# Out-of-plane modes of X₂Y₄: a wrong B₂g wag and its repair

## 1. Premises and conventions

- Planar X₂Y₄ of symmetry $D_{2h}$. Harmonic vibrations about equilibrium, with geometry and force field independent of isotope.
- XY length $r$, XX length $R$, YXY angle $\alpha<\pi$. Put $d=r\cos(\alpha/2)$, $b=r\sin(\alpha/2)$, $\mu_X=1/m_X$, $\mu_Y=1/m_Y$.
- Axes: $x$ along XX, $z$ normal to the plane. Species: $B_{1u}$ transforms as $z$, $B_{2g}$ as $xz$, $B_{3g}$ as $yz$, $A_u$ as $xyz$.
- Group a: X$_a$ at $(x,y)=(R/2,\,0)$; Y$_1$, Y$_2$ at $(R/2+d,\,\pm b)$.
- Group b: X$_b$ at $(-R/2,\,0)$; Y$_3$, Y$_4$ at $(-R/2-d,\,\pm b)$.
- Mean Y displacements: $\bar z_a=(z_1+z_2)/2$ and $\bar z_b=(z_3+z_4)/2$.

Reflection in the molecular plane separates the six $z$ displacements from the in-plane ones. They span $A_u+2B_{1u}+2B_{2g}+B_{3g}$. Remove the translation along $z$ ($B_{1u}$) and the rotations about $y$ ($B_{2g}$) and $x$ ($B_{3g}$). Three vibrations remain: the twist $\nu_4$ ($A_u$) and the wags $\nu_7$ ($B_{1u}$) and $\nu_8$ ($B_{2g}$).

**Internal coordinates**, in radians:

- Twist $\tau$: rotation of group a relative to group b about the XX bond.
- Wags $w_a$, $w_b$: angle between each XY₂ plane and the XX bond. Both count positive when the Y atoms move towards $+z$.

Symmetry forbids a twist–wag cross term, so

$$V=\tfrac{1}{2}\left[F_\tau\tau^2+f_w(w_a^2+w_b^2)\right]+f_{ww}w_aw_b ,$$

with $F_\tau>0$ and $f_w>|f_{ww}|$ for stability. With $S_7=(w_a+w_b)/\sqrt2$ and $S_8=(w_a-w_b)/\sqrt2$,

$$V=\tfrac{1}{2}\left[F_\tau\tau^2+(f_w+f_{ww})S_7^2+(f_w-f_{ww})S_8^2\right] . \tag{1}$$

Each species holds one vibration, so Wilson's GF method reduces to a product. For a coordinate $S$ with force constant $F$,

$$\lambda=(2\pi c\tilde\nu)^2=FG,\qquad G=\sum_i\mu_i\left(\frac{\partial S}{\partial z_i}\right)^2 . \tag{2}$$

**Model of C₂D₄.** Given masses: $m_C$ = 12 amu, $m_D$ = 2.014 amu and, for comparison, $m_H$ = 1.008 amu. Assumed parameters:

- $r$ = 1.1 Å, $R$ = 1.35 Å, $\alpha$ = 120°, hence $d$ = 0.550 Å;
- $F_\tau$ = 3.5 eV, $f_w$ = 1.5 eV, $f_{ww}$ = 0.2 eV, each per rad².

All numbers below belong to this model.

## 2. The wrong attempt

**This attempt is wrong.** Primes mark its wag quantities.

*Step 1.* The lines Y₁Y₂ and Y₃Y₄ turn about $x$ by $(z_1-z_2)/2b$ and $(z_3-z_4)/2b$. Hence

$$\tau=\frac{z_1-z_2-z_3+z_4}{2b},\qquad G_4=\frac{\mu_Y}{b^2}. \tag{3}$$

*Step 2.* Take each wag as the rise of the Y₂ midpoint above its X atom, divided by the lever arm $d$:

$$w_a'=\frac{\bar z_a-z_a}{d},\qquad w_b'=\frac{\bar z_b-z_b}{d}\qquad\text{(wrong)}. \tag{4}$$

*Step 3.* In both $S_7'$ and $S_8'$, four Y atoms have coefficients $\pm1/(2\sqrt2\,d)$ and two X atoms have $\pm1/(\sqrt2\,d)$. By (2),

$$G_7'=G_8'=\frac{\mu_Y/2+\mu_X}{d^2}.$$

*Step 4.* Multiply by the force constant from (1):

$$\lambda_8'=(f_w-f_{ww})\,\frac{\mu_Y/2+\mu_X}{d^2}\qquad\text{(wrong)}. \tag{5}$$

For the C₂D₄ model this gives the wrong wavenumber 623 cm⁻¹, the lowest of the three modes.

## 3. The symptom

**A rigid rotation costs energy.** Turn the whole molecule about $y$ through a small angle $\theta$, so that $z_i=\theta x_i$. No internal angle changes. Yet (4) gives

$$w_a'=\theta,\qquad w_b'=-\theta,\qquad V'=(f_w-f_{ww})\,\theta^2>0 .$$

The potential energy of a free molecule cannot depend on its orientation.

**A deformation costs nothing.** Shift group a by $+u$ and group b by $-u$ along $z$. Both XY₂ planes stay parallel to the $xy$ plane while the bond takes the slope $2u/R$, so the molecule is bent at both ends. Yet (3) and (4) give $V'=0$. The attempt therefore still has three zero frequencies, but one belongs to the wrong motion.

**The isotope shift breaks the Teller–Redlich product rule.** Consider substitutions that keep $D_{2h}$ symmetry. The $B_{2g}$ block holds one X coordinate, one Y coordinate and the rotation about $y$. The rule then requires

$$\lambda_8\propto\frac{I_y}{m_Xm_Y},\qquad I_y=\tfrac12m_XR^2+m_Y(R+2d)^2 . \tag{6}$$

Equation (5) gives instead $\lambda_8'\propto M/(m_Xm_Y)$, with total mass $M=2m_X+4m_Y$. That is the rule for a block containing a translation.

For $\tilde\nu_8(\mathrm{C_2D_4})/\tilde\nu_8(\mathrm{C_2H_4})$, rule (6) demands 0.824; the attempt gives 0.757. The force constants cancel in this ratio, so the fault lies in $G$.

## 4. The faulty line

Equation (4) measures each XY₂ plane against the **space-fixed** $xy$ plane. The wag in (1) is measured against the **XX bond**, which tilts by

$$\phi=\frac{z_a-z_b}{R}.$$

- $A_u$: the X atoms are at rest, so $\phi=0$.
- $B_{1u}$: $z_a=z_b$, so $\phi=0$.
- $B_{2g}$: $z_a=-z_b$, so $\phi=2z_a/R$.

The omission thus leaves $\nu_4$ and $\nu_7$ intact and spoils $\nu_8$.

## 5. Mended derivation

To first order, a wag is the outward slope of the YXY bisector minus the slope of the XX bond in the same direction. Outward means $+x$ for group a and $-x$ for group b:

$$w_a=\frac{\bar z_a-z_a}{d}-\phi,\qquad w_b=\frac{\bar z_b-z_b}{d}+\phi . \tag{7}$$

The rigid rotation now has $\phi=\theta$ and $w_a=w_b=0$. The translation along $z$ and the rotation about $x$ also give $w_a=w_b=0$, and $\tau$ vanishes for all three motions.

The tilt cancels in the sum and doubles in the difference:

$$\sqrt2\,S_7=\frac{\bar z_a+\bar z_b}{d}-\frac{z_a+z_b}{d},$$

$$\sqrt2\,S_8=\frac{\bar z_a-\bar z_b}{d}-\left(\frac1d+\frac2R\right)(z_a-z_b).$$

Relative to Step 3, the X coefficients of $S_8$ grow in size from $1/(\sqrt2\,d)$ to $(1/d+2/R)/\sqrt2$. Apply (2), keeping the twist (3):

$$\boxed{\begin{aligned}
\lambda_4(A_u)&=F_\tau\,\frac{\mu_Y}{r^2\sin^2(\alpha/2)},\\
\lambda_7(B_{1u})&=(f_w+f_{ww})\,\frac{\mu_Y/2+\mu_X}{d^2},\\
\lambda_8(B_{2g})&=(f_w-f_{ww})\left[\frac{\mu_Y}{2d^2}+\mu_X\left(\frac1d+\frac2R\right)^2\right].
\end{aligned}} \tag{8}$$

**Check by the product rule.** Over a common denominator the bracket is

$$G_8=\frac{\tfrac12m_XR^2+m_Y(R+2d)^2}{m_Xm_Yd^2R^2}=\frac{I_y}{m_Xm_Yd^2R^2},$$

as (6) requires.

**Check in Cartesian coordinates.** Insert (3) and (7) into $V$ and diagonalise the mass-weighted Hessian of the C₂D₄ model in the six $z$ displacements. The result is three zeros and the wavenumbers 712, 722 and 782 cm⁻¹, in agreement with (8).

## 6. Size of the error

The attempt loses the positive term

$$G_8-G_8'=\frac{4\mu_X(R+d)}{dR^2}.$$

Dividing by $G_8'$,

$$\frac{\lambda_8}{\lambda_8'}=1+\frac{8m_Y}{m_X+2m_Y}\,\frac dR\left(1+\frac dR\right). \tag{9}$$

This ratio contains no force constant. It grows with $m_Y/m_X$, so deuteration makes the error worse: (9) equals 1.58 for the C₂D₄ model and 1.33 for the C₂H₄ model.

Where does the error put $\nu_8$ among the other modes as Y gets heavier? The plot shows the three wavenumbers from (8) and the wrong one from (5) against $m_Y$, with $m_X$ = 12 amu and the model's geometry and force constants held fixed. The attempt leaves $\nu_8$ lowest over the whole range shown, whereas the mended $\nu_8$ crosses the twist at $m_Y$ = 1.45 amu, between H and D, and is the highest mode beyond it.

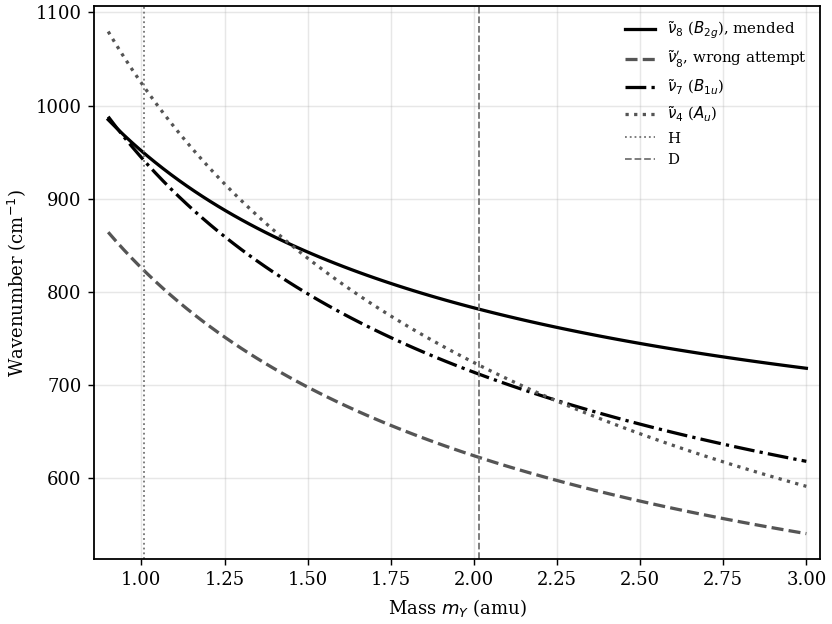

| C₂D₄ model | Attempt (cm⁻¹) | Mended (cm⁻¹) |
|---|---|---|
| $\tilde\nu_4$ ($A_u$) | 722 | 722 |
| $\tilde\nu_7$ ($B_{1u}$) | 712 | 712 |
| $\tilde\nu_8$ ($B_{2g}$) | 623 (wrong) | 782 |

- The attempt puts $\tilde\nu_8$ too low by 159 cm⁻¹, or 20.4 %. For C₂H₄ the deficit is 13.3 %.
- The order of the modes is wrong: in the C₂D₄ model $\nu_8$ is the highest of the three, and the attempt makes it the lowest.
- Refitting moves the error into the force field. To reproduce both mended C₂D₄ wags with $G_7'$ and $G_8'$, one must keep $f_w+f_{ww}$ and multiply $f_w-f_{ww}$ by the ratio (9). This gives $f_w'$ = 1.87 eV and $f_{ww}'$ = −0.175 eV per rad², against the assumed 1.5 eV and 0.2 eV. The fitted interaction constant has the wrong sign.